"When one soft mode competes with many stiff ones, keep whichever contribution is larger and switch formulas where the two are equal." Many researchers would apply this rule to the Z-vector $z$, the orbital response that enters the forces in second-order Møller–Plesset (MP2) theory. It solves $Az=-L$, where $A$ measures the stiffness of the Hartree–Fock orbitals against rotation and $L$ is the drive from electron correlation. Each eigenmode of $A$ contributes $|L_k|/\lambda_k$, so a small eigenvalue $\lambda$ gives a large response. Here the numbers come from a calculation on a single MgB$_2$ molecule at a chosen asymmetric geometry. The curves then vary the lowest eigenvalue alone.

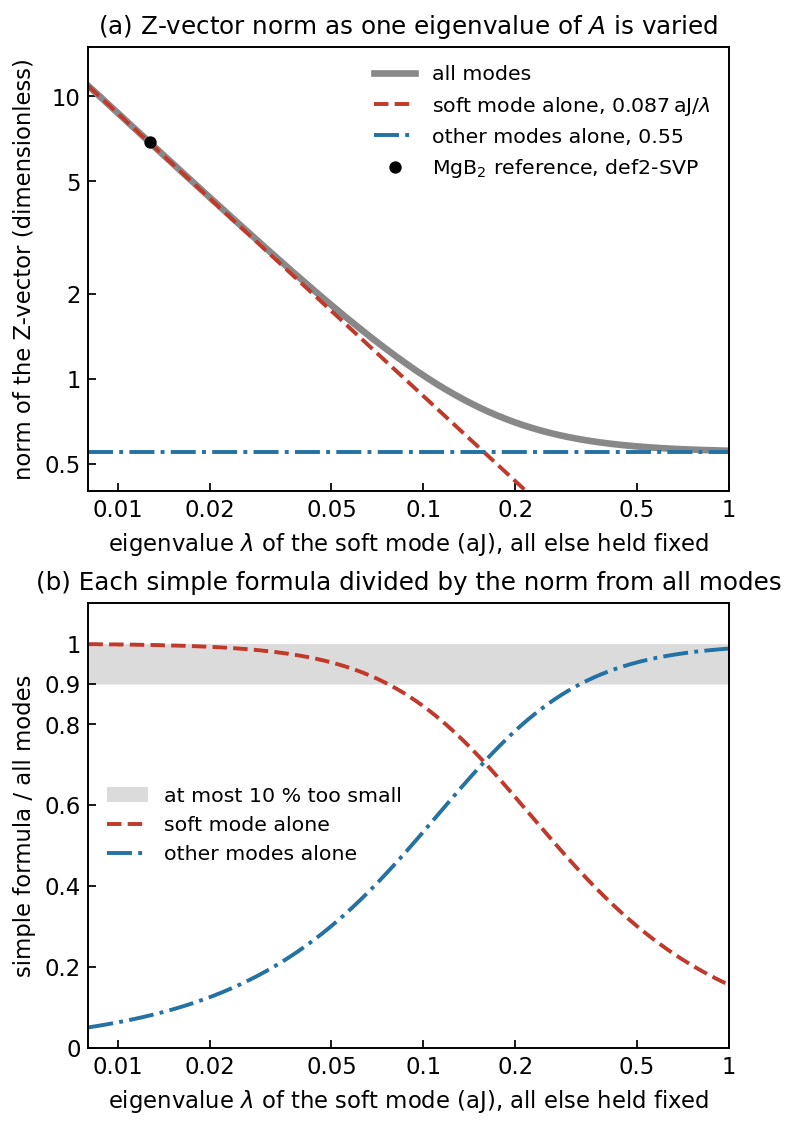

Find the crossing of the red dashed and blue dash-dotted lines in panel (a), note its $\lambda$, and go straight down to panel (b). The two formulas are equally good there, but both lie far below the grey band. At the very place where the rule says to switch, neither choice is accurate to 10 %.

The modes are orthogonal, so their contributions add as squares:

$$\|z\|=\sqrt{(0.087\ \mathrm{aJ}/\lambda)^2+0.55^2}.$$

Two equal parts give $\sqrt2$ times either one, so each formula alone supplies only $1/\sqrt2\approx0.71$ of the norm.

The same sum shows how much dominance is enough. If the larger part is $r$ times the smaller, it supplies $r/\sqrt{1+r^2}$ of the norm. This reaches 0.9 at $r\approx2.1$. Since the soft part varies as $1/\lambda$, the limits lie a factor of 2.1 below and above the eigenvalue you noted. The edges of the band confirm it:

- **Soft mode alone:** within 10 % for $\lambda$ below about 0.08 aJ.
- **Other modes alone:** within 10 % for $\lambda$ above about 0.33 aJ.
- **Between them:** use the full square root.

The black point lies well inside the first range. Its eigenvalue, 0.0127 aJ, could grow sixfold before the soft-mode formula missed 10 % of the norm.

These ranges hold with $L$ and all other modes fixed. A real change of geometry would alter them too, and the crossing would move. Nor does a good formula for $\|z\|$ make the response physical: this Hartree–Fock solution is unstable towards spin-unrestricted ones, and its large Z-vector leads to orbital occupations outside the allowed range of 0 to 2.